# Decay of the reference weight and the binomial excitation distribution for independent electron pairs

## Premises

1. The system consists of $N$ identical H₂ molecules with fixed nuclei. The gas is taken in the dilute limit: all interactions and overlaps between different molecules are set to zero, so that $H=\sum_{i=1}^N H_i$.
2. Each molecule has two real orthonormal orbitals, a bonding orbital $g$ that is even under inversion through its centre and an antibonding orbital $u$ that is odd.
3. The reference determinant $\Phi_0$ has the configuration $g^2$ on every molecule. Its energy is the zero of energy.
4. Within one molecule, the configuration $u^2$ lies $2\Delta>0$ above $g^2$. The two are coupled by the exchange integral $K=\langle g^2|H_i|u^2\rangle>0$.

Full configuration interaction (FCI) uses all determinants of this basis. Doubles configuration interaction (CID) uses $\Phi_0$ and its double excitations. In both cases the state meant is the lowest root of the symmetry block that contains $\Phi_0$. The weight of a determinant is the square of its coefficient in the normalised state, and $c_0^2$ is the weight of $\Phi_0$. Orbital occupations are summed over spin.

## Statement

Define $R_N=\sqrt{\Delta^2+NK^2}$, the pair amplitude $c$ and the pair excitation probability $p$:

$$c=-\frac{K}{\Delta+R_1},\qquad p=\frac{c^2}{1+c^2}.$$

**FCI.** The reference weight decays exponentially with the number of molecules,

$$c_0^2=(1+c^2)^{-N}. \tag{1}$$

The $2k$-fold excitations together carry the binomial weight

$$P_k=\binom Nk p^k(1-p)^{N-k},\qquad k=0,1,\dots,N, \tag{2}$$

and the antibonding occupation of each molecule is independent of $N$,

$$n_u=2p. \tag{3}$$

**CID.** The reference weight and the antibonding occupation per molecule are

$$c_{0,\mathrm{CID}}^2=\frac12\left(1+\frac{\Delta}{R_N}\right),\qquad n_u^{\mathrm{CID}}=\frac1N\left(1-\frac{\Delta}{R_N}\right). \tag{4}$$

As $N\to\infty$, the CID reference weight tends to $1/2$ from above and $N n_u^{\mathrm{CID}}\to1$, so that the occupation falls as $1/N$.

## Proof

### Step 1. The block that contains the reference

By premise 1, $H$ conserves the number of electrons on each molecule. By premise 2, it also conserves the inversion parity of each molecule. Every determinant built from the orbitals $g$ and $u$ has definite values of these quantum numbers, and $\Phi_0$ has two electrons and even parity on every molecule.

A molecule with four spin orbitals has six two-electron determinants. The four with one electron in $g$ and one in $u$ are odd, which leaves $g^2$ and $u^2$ as the even ones. The block of $\Phi_0$ is therefore spanned by the $2^N$ determinants $\Phi_S$, where $S$ is the set of molecules in the configuration $u^2$. If $S$ has $k$ members, $\Phi_S$ is a $2k$-fold excitation.

Single excitations, charge transfers and simultaneous single excitations on two molecules lie outside this block. Deleting determinants from the basis creates no coupling between blocks, so the same separation holds in CID.

Each of the configurations $g^2$ and $u^2$ is created by a product of two fermion creation operators, and such products on different molecules commute. The $\Phi_S$ can thus be handled as tensor products of two-level states, with no signs from reordering.

### Step 2. One molecule

In the basis $g^2,u^2$, premises 3 and 4 give

$$H_i=\begin{pmatrix}0&K\\K&2\Delta\end{pmatrix}.$$

For an eigenvector $|g^2\rangle+c\,|u^2\rangle$ with eigenvalue $\varepsilon$, the two rows read

$$Kc=\varepsilon,\qquad K+2\Delta c=\varepsilon c.$$

Eliminating $\varepsilon$ gives

$$Kc^2-2\Delta c-K=0, \tag{5}$$

with the roots $(\Delta\pm R_1)/K$. Since $\varepsilon=Kc$, the lower eigenvalue belongs to the minus sign. With $R_1^2-\Delta^2=K^2$,

$$\varepsilon=\Delta-R_1<0,\qquad c=\frac{\Delta-R_1}{K}=-\frac{K}{\Delta+R_1}.$$

Because $R_1>K$, the amplitude lies in the range $-1<c<0$. The normalised state is

$$\psi=\frac{|g^2\rangle+c\,|u^2\rangle}{\sqrt{1+c^2}},$$

in which $u^2$ has the weight $p$ and $g^2$ has the weight $1-p=1/(1+c^2)$.

### Step 3. The FCI state and its reference weight

The operators $H_i$ act on different factors of the tensor product. Products of their eigenvectors therefore form a complete set of eigenvectors of $H$ in the block, and the eigenvalues add. The lowest one, $E=N\varepsilon$, is obtained with every molecule in the state $\psi$. Multiplying out the product gives

$$\Psi=\psi_1\otimes\dots\otimes\psi_N=(1+c^2)^{-N/2}\sum_S c^{|S|}\,\Phi_S, \tag{6}$$

where $|S|$ is the number of members of $S$. The empty set has the coefficient $c_0=(1+c^2)^{-N/2}$, which proves (1).

Written as $c_0^2=\exp[-N\ln(1+c^2)]$, the weight is seen to fall below $1/2$ once $N$ exceeds

$$N_{1/2}=\frac{\ln2}{\ln(1+c^2)}.$$

### Step 4. The distribution over excitation levels

By (6), each determinant with $k$ excited pairs has the weight $c^{2k}(1+c^2)^{-N}$. There are $\binom Nk$ such determinants and they are orthonormal, so their weights add:

$$P_k=\binom Nk\frac{c^{2k}}{(1+c^2)^N}=\binom Nk\left(\frac{c^2}{1+c^2}\right)^{k}\left(\frac{1}{1+c^2}\right)^{N-k}.$$

This is (2). The binomial theorem gives the generating function

$$G(z)=\sum_{k=0}^N P_kz^k=(1-p+pz)^N.$$

Then $G(1)=1$ confirms the normalisation, while $G'(1)=Np$ and $G''(1)=N(N-1)p^2$ give

$$\langle k\rangle=Np,\qquad \langle k^2\rangle-\langle k\rangle^2=G''(1)+G'(1)-G'(1)^2=Np(1-p).$$

The mean excitation level $2Np$ thus grows in proportion to $N$. Neighbouring levels have the ratio

$$\frac{P_{k+1}}{P_k}=\frac{N-k}{k+1}\,c^2, \tag{7}$$

so the doubles together outweigh the reference when $N>1/c^2$. Since $|c|<1$, the reference nevertheless remains the largest single determinant in (6). The excited levels gain their weight through the number of their members.

### Step 5. The FCI occupation

The number operator of the orbital $u$ on molecule $i$ is diagonal in the $\Phi_S$. Its value is 2 if $i$ belongs to $S$ and 0 otherwise. Summing over molecules, any normalised state of the block obeys

$$\sum_{i=1}^N n_{u,i}=2\langle k\rangle. \tag{8}$$

All molecules are equivalent in (6), so $n_u=2\langle k\rangle/N=2p$. This proves (3).

### Step 6. The CID state

Within the block, CID keeps $\Phi_0$ and the $N$ determinants $\Phi_i$ in which molecule $i$ alone is excited. Each term of $H$ acts on one molecule, whereas $\Phi_i$ and $\Phi_j$ with $i\ne j$ differ on two. Hence

$$\langle\Phi_0|H|\Phi_i\rangle=K,\qquad \langle\Phi_i|H|\Phi_j\rangle=2\Delta\,\delta_{ij}.$$

The $N-1$ independent combinations of the $\Phi_i$ whose coefficients sum to zero do not couple to $\Phi_0$ and have the eigenvalue $2\Delta>0$. The remaining two eigenvectors have the form $\Phi_0+a\sum_i\Phi_i$. Projecting the eigenvalue equation on $\Phi_0$ and on $\Phi_i$ gives

$$NKa=E_{\mathrm{CID}},\qquad K+2\Delta a=E_{\mathrm{CID}}\,a,$$

and therefore $NKa^2-2\Delta a-K=0$. The root with negative energy is the lowest CID root:

$$E_{\mathrm{CID}}=\Delta-R_N,\qquad a=\frac{\Delta-R_N}{NK}=-\frac{K}{\Delta+R_N}. \tag{9}$$

For $N=1$ the amplitude $a$ equals $c$, and its magnitude decreases as $N$ grows. The fraction of the correlation energy recovered is $E_{\mathrm{CID}}/(N\varepsilon)=a/c$. It is less than 1 for $N>1$ and tends to zero as $N^{-1/2}$, so CID is not size consistent.

### Step 7. The CID weight and occupation

Using $NK^2=R_N^2-\Delta^2$ in (9),

$$Na^2=\frac{R_N^2-\Delta^2}{(R_N+\Delta)^2}=\frac{R_N-\Delta}{R_N+\Delta}.$$

Normalisation then gives

$$c_{0,\mathrm{CID}}^2=\frac1{1+Na^2}=\frac{R_N+\Delta}{2R_N}.$$

All the remaining weight has $k=1$, so $\langle k\rangle=1-c_{0,\mathrm{CID}}^2=(R_N-\Delta)/(2R_N)$. The molecules are again equivalent, and (8) yields $n_u^{\mathrm{CID}}=(1-\Delta/R_N)/N$. This proves (4).

Equation (5) gives $K/\Delta=-2c/(1-c^2)$, so the CID results are fixed by $c$ and $N$ through

$$\frac{\Delta}{R_N}=\left[1+\frac{4Nc^2}{(1-c^2)^2}\right]^{-1/2}.$$

This ratio is positive and tends to zero as $N\to\infty$, which establishes both stated limits. For $N>1$, the inequalities $1+Na^2<1+Nc^2<(1+c^2)^N$ show that CID overestimates the reference weight.

### Step 8. Consequence for any fixed truncation

Let $\Psi_m$ be a normalised state of the block that contains at most $2m$-fold excitations. Its overlap with $\Psi$ equals its overlap with the projection of $\Psi$ on the levels $k\le m$. The Cauchy–Schwarz inequality gives

$$|\langle\Psi_m|\Psi\rangle|^2\le\sum_{k=0}^mP_k=(1+c^2)^{-N}\sum_{k=0}^m\binom Nk c^{2k}.$$

At fixed $m$, the right side is a polynomial in $N$ times a decaying exponential, so the overlap vanishes as $N\to\infty$. For CID the bound is $P_0+P_1=(1+Nc^2)(1+c^2)^{-N}$.

Moreover, $\langle k\rangle\le m$ in such a state. By (8), its antibonding occupation averaged over the molecules is at most $2m/N$, which is below the FCI value $2p$ whenever $N>m/p$.

## Numerical illustration: dilute H₂ gas

Take the assumed model parameters $K$ = 4.8 eV and $\Delta$ = 21 eV. All values below are results of this two-orbital model.

One molecule has the amplitude $c$ = −0.113, the correlation energy $\varepsilon$ = −0.542 eV and the excitation probability $p$ = 0.0126. The FCI antibonding occupation is $n_u$ = 0.0251 for every $N$. The FCI reference weight is below $1/2$ for $N$ above 54.8, and the doubles outweigh the reference for $N$ above 78.5.

| $N$ | FCI $\langle k\rangle$ | FCI $c_0^2$ | FCI $P_0+P_1$ | $c_{0,\mathrm{CID}}^2$ | $n_u^{\mathrm{CID}}$ | $E_{\mathrm{CID}}/(N\varepsilon)$ |
|---|---|---|---|---|---|---|
| 1 | 0.0126 | 0.987 | 1 | 0.987 | 0.0251 | 1 |
| 10 | 0.126 | 0.881 | 0.993 | 0.905 | 0.0190 | 0.907 |
| 100 | 1.26 | 0.282 | 0.642 | 0.700 | 0.00599 | 0.580 |
| 1000 | 12.6 | 3.21 × 10⁻⁶ | 4.40 × 10⁻⁵ | 0.569 | 8.63 × 10⁻⁴ | 0.244 |
| 10000 | 126 | 1.15 × 10⁻⁵⁵ | 1.47 × 10⁻⁵³ | 0.522 | 9.56 × 10⁻⁵ | 0.0848 |

For $N$ = 100, equation (2) assigns the weight 0.282 to the reference, 0.359 to the doubles, 0.226 to the quadruples, 0.0942 to the sextuples and 0.0379 to all higher levels together. The doubles are the largest class, and a total weight of 0.358 lies outside the CID space.

For $N$ = 10000, the FCI state has a mean excitation level of 251 and a reference weight of 1.15 × 10⁻⁵⁵, while CID gives the reference the weight 0.522. CID places 0.956 electrons in the antibonding orbitals of the whole gas, against 251 in the FCI state.

Step 7 shows that CID overestimates the reference weight for $N>1$, and the figure follows both weights, (1) and (4), as functions of $N$ for $K$ = 4.8 eV and $\Delta$ = 21 eV. The FCI weight falls through $1/2$ at $N_{1/2}$ = 54.8 and decays to zero, whereas the CID weight approaches $1/2$ from above. The FCI weight $P_0+P_1$ of the reference and the doubles together, which by Step 8 bounds the squared overlap of the two states, stays close to 1 for small $N$ and then also decays to zero.

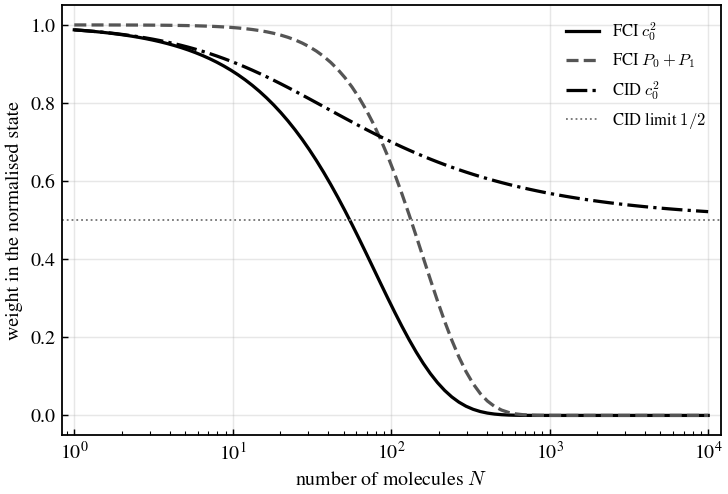

